# Loop width of a ferroelectric gate in series with a linear capacitor

**Premises and conventions.** A ferroelectric film of thickness $t$ lies in series with a linear capacitor $C$ (per area).

- $P$ is the charge per area on the plates, equal to the normal electric displacement in the film. It is uniform over area and thickness.
- The Landau energy per volume is $u=aP^2+bP^4$ in this variable, with $a=-|a|<0$ and $b>0$.
- There is no fixed charge and no leakage, the outer plates have equal work functions, and the temperature is constant.
- The voltage $V$ across the whole stack is swept quasi-statically, beyond both switching voltages. $P$ stays in a local energy minimum until that minimum vanishes, then relaxes monotonically downhill in energy.
- The loop width $W$ is the switching voltage of the upward sweep minus that of the downward sweep. If there is no switching jump, $W=0$.

## Problem 1. The film alone

Find the field $E(P)$, the remanent charge $P_r$ and the coercive field $E_c$. Express $|a|$ and $b$ through $P_r$ and $E_c$.

**Solution.** In equilibrium the field is

$$E=\frac{du}{dP}=-2|a|P+4bP^3 .$$

Zero field gives $P=0$ or $P=\pm P_r$, with

$$P_r=\sqrt{\frac{|a|}{2b}} .$$

The slope $dE/dP=-2|a|+12bP^2$ equals $-2|a|$ at $P=0$ (energy maximum) and $+4|a|$ at $\pm P_r$ (energy minima).

A minimum vanishes where the slope is zero, at $P=\pm\sqrt{|a|/(6b)}=\pm P_r/\sqrt3$. The magnitude of the field there is the coercive field:

$$E_c=\frac43|a|\sqrt{\frac{|a|}{6b}}=\frac{4|a|P_r}{3\sqrt3}.$$

Inversion gives

$$|a|=\frac{3\sqrt3\,E_c}{4P_r},\qquad b=\frac{|a|}{2P_r^2}=\frac{3\sqrt3\,E_c}{8P_r^3}.$$

## Problem 2. Adding the capacitor

Write the energy per area at fixed $V$ and find the voltage–charge relation of the stack.

**Solution.** Both elements carry the same charge $P$. Film energy, capacitor energy and the work term of the source add up to

$$G(P)=t\left(-|a|P^2+bP^4\right)+\frac{P^2}{2C}-VP .$$

The condition $dG/dP=0$ reads $V=v(P)$, with

$$v(P)=t\left(-2|a|P+4bP^3\right)+\frac PC .$$

Define

$$t_c=\frac{1}{2|a|C},\qquad r=1-\frac{t_c}{t}.$$

Since $1/C=2|a|t_c$, the linear terms combine:

$$v(P)=-2|a|\,r\,t\,P+4bt\,P^3 .$$

The capacitor thus replaces $|a|$ by $|a|r$ and leaves $b$ unchanged.

## Problem 3. The threshold

For which thicknesses can the stack have two stable states at one voltage?

**Solution.** The curvature of the energy is

$$G''(P)=v'(P)=-2|a|\,r\,t+12bt\,P^2 .$$

*Case $t\le t_c$.* Here $r\le0$, so $v'(P)>0$ for every $P\neq0$. Then $v$ increases strictly, each $V$ has one equilibrium, and $W=0$.

*Case $t>t_c$.* Here $r>0$, and $v'$ vanishes at $P=\pm P_*$, with

$$P_*=\sqrt{\frac{|a|r}{6b}} .$$

States with $|P|>P_*$ are minima of $G$; states with $|P|<P_*$ are maxima. For $V$ between $v(P_*)$ and $v(-P_*)$ there is one minimum on each side, hence two stable states.

In terms of capacitance, the film alone has $dP/d(Et)=-1/(2|a|t)$ at $P=0$. The condition $t>t_c$ is the same as $C>1/(2|a|t)$: a loop requires the series capacitance to exceed the magnitude of this negative film capacitance.

## Problem 4. Following the loop

For $t>t_c$, find the switching voltages, the end point of the jump and the width $W$.

**Solution.** Use $2|a|r=12bP_*^2$ to write

$$v(P)=4bt\left(P^3-3P_*^2P\right).$$

On the upward sweep $P$ starts on the branch $P<-P_*$. This branch ends at $P=-P_*$, where the voltage is

$$V_\uparrow=v(-P_*)=8bt\,P_*^3 .$$

At this voltage the slope of the energy factorises:

$$G'(P)=v(P)-V_\uparrow=4bt\,(P+P_*)^2(P-2P_*) .$$

It is negative for $-P_*<P<2P_*$, so a state just past $-P_*$ runs downhill to $P=2P_*$. There $v'=36btP_*^2>0$, so the end point is stable. The jump passes through $P=0$.

Since $v$ is odd, the downward sweep switches at $V_\downarrow=-V_\uparrow$. Therefore

$$W=2V_\uparrow=16bt\,P_*^3=16bt\left(\frac{|a|r}{6b}\right)^{3/2}.$$

With $b/(6b)^{3/2}=1/(6\sqrt{6b})$ this becomes

$$\boxed{W=\frac83\,\frac{t\,|a|^{3/2}}{\sqrt{6b}}\left(1-\frac{t_c}{t}\right)^{3/2}\ (t>t_c),\qquad W=0\ (t\le t_c)}$$

## Problem 5. Loop width from $P_r$ and $E_c$

Rewrite $W$ and $t_c$ with $P_r$ and $E_c$. Find how $W$ changes with film thickness at fixed $a$, $b$ and $C$.

**Solution.** Problem 1 gives $\tfrac83|a|^{3/2}/\sqrt{6b}=2E_c$. For $t>t_c$,

$$W=2E_c\,t\left(1-\frac{t_c}{t}\right)^{3/2},\qquad t_c=\frac{2P_r}{3\sqrt3\,E_c\,C}.$$

For $C\to\infty$ the threshold $t_c$ goes to zero and $W\to2E_ct$, the width of the film alone.

With $dr/dt=t_c/t^2$, the product rule gives

$$\frac{dW}{dt}=2E_c\left(r^{3/2}+\frac32\,r^{1/2}\,\frac{t_c}{t}\right)=2E_c\sqrt{1-\frac{t_c}{t}}\left(1+\frac{t_c}{2t}\right).$$

If the capacitor is a dielectric of thickness $d$ and relative permittivity $\kappa$, then $C=\varepsilon_0\kappa/d$. The condition $t>t_c$ becomes

$$d<d_{\max}=2|a|\,\varepsilon_0\kappa\,t .$$

## Problem 6. Hafnium zirconium oxide on silicon dioxide

A model stack has 10 nm of hafnium zirconium oxide in series with 1 nm of silicon dioxide, between metal plates. The oxide has an assumed relative permittivity $\kappa=$ 3.9. Two assumed parameter sets describe the ferroelectric:

- film A: $P_r=$ 0.1 C/m², $E_c=$ 0.15 V/nm;
- film B: $P_r=$ 0.2 C/m², $E_c=$ 0.1 V/nm.

Find the loop width for each set, and its thickness sensitivity where a loop exists.

**Solution.** The series capacitance is

$$C=\frac{\varepsilon_0\kappa}{d}=0.0345\ \text{F/m}^2 .$$

The formulas of Problems 1, 4 and 5 give:

| Quantity | Film A | Film B |
|---|---|---|
| $\lvert a\rvert$ (m/F) | 1.95 × 10⁹ | 6.50 × 10⁸ |
| $b$ (m⁵ F⁻¹ C⁻²) | 9.74 × 10¹⁰ | 8.12 × 10⁹ |
| $t_c$ (nm) | 7.43 | 22.3 |
| $d_{\max}$ (nm) | 1.35 | 0.449 |
| $2E_ct$, film alone (V) | 3 | 2 |
| $W$, with oxide (V) | 0.391 | 0 |

**Film A** lies above its threshold, with $r=1-t_c/t=$ 0.257. The width is

$$W=2E_c\,t\,r^{3/2}=0.391\ \text{V},$$

with switching at $\pm$0.195 V. On the upward sweep the charge jumps from $-P_*=-$0.0293 C/m² to $2P_*=$ 0.0585 C/m². The thickness sensitivity is $dW/dt=$ 0.209 V/nm.

**Film B** lies below its threshold, since $t<t_c$. Its charge is a single-valued function of $V$, so $W=0$, although the film alone would have a loop.

The plot below shows the loop width against the ferroelectric thickness $t$ for both parameter sets, with the oxide held at $d=$ 1 nm and $\kappa=$ 3.9, and for each film alone. With the oxide, a loop opens only above the threshold $t_c$, at 7.43 nm for film A and 22.3 nm for film B, and it stays narrower than that of the film alone.

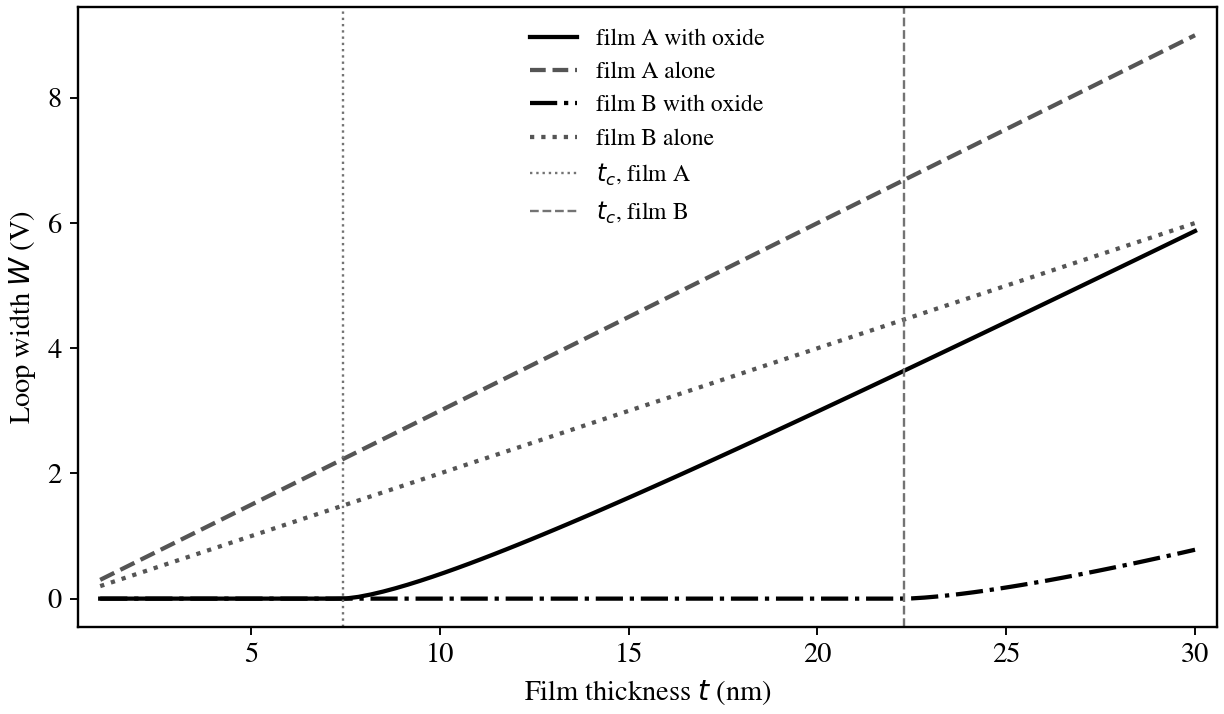

The two sets differ in $E_c/P_r$, which fixes $|a|$ and thereby $t_c$. For the same layer thicknesses, the model therefore gives a loop with the larger ratio and none with the smaller. These widths belong to the assumed parameter sets.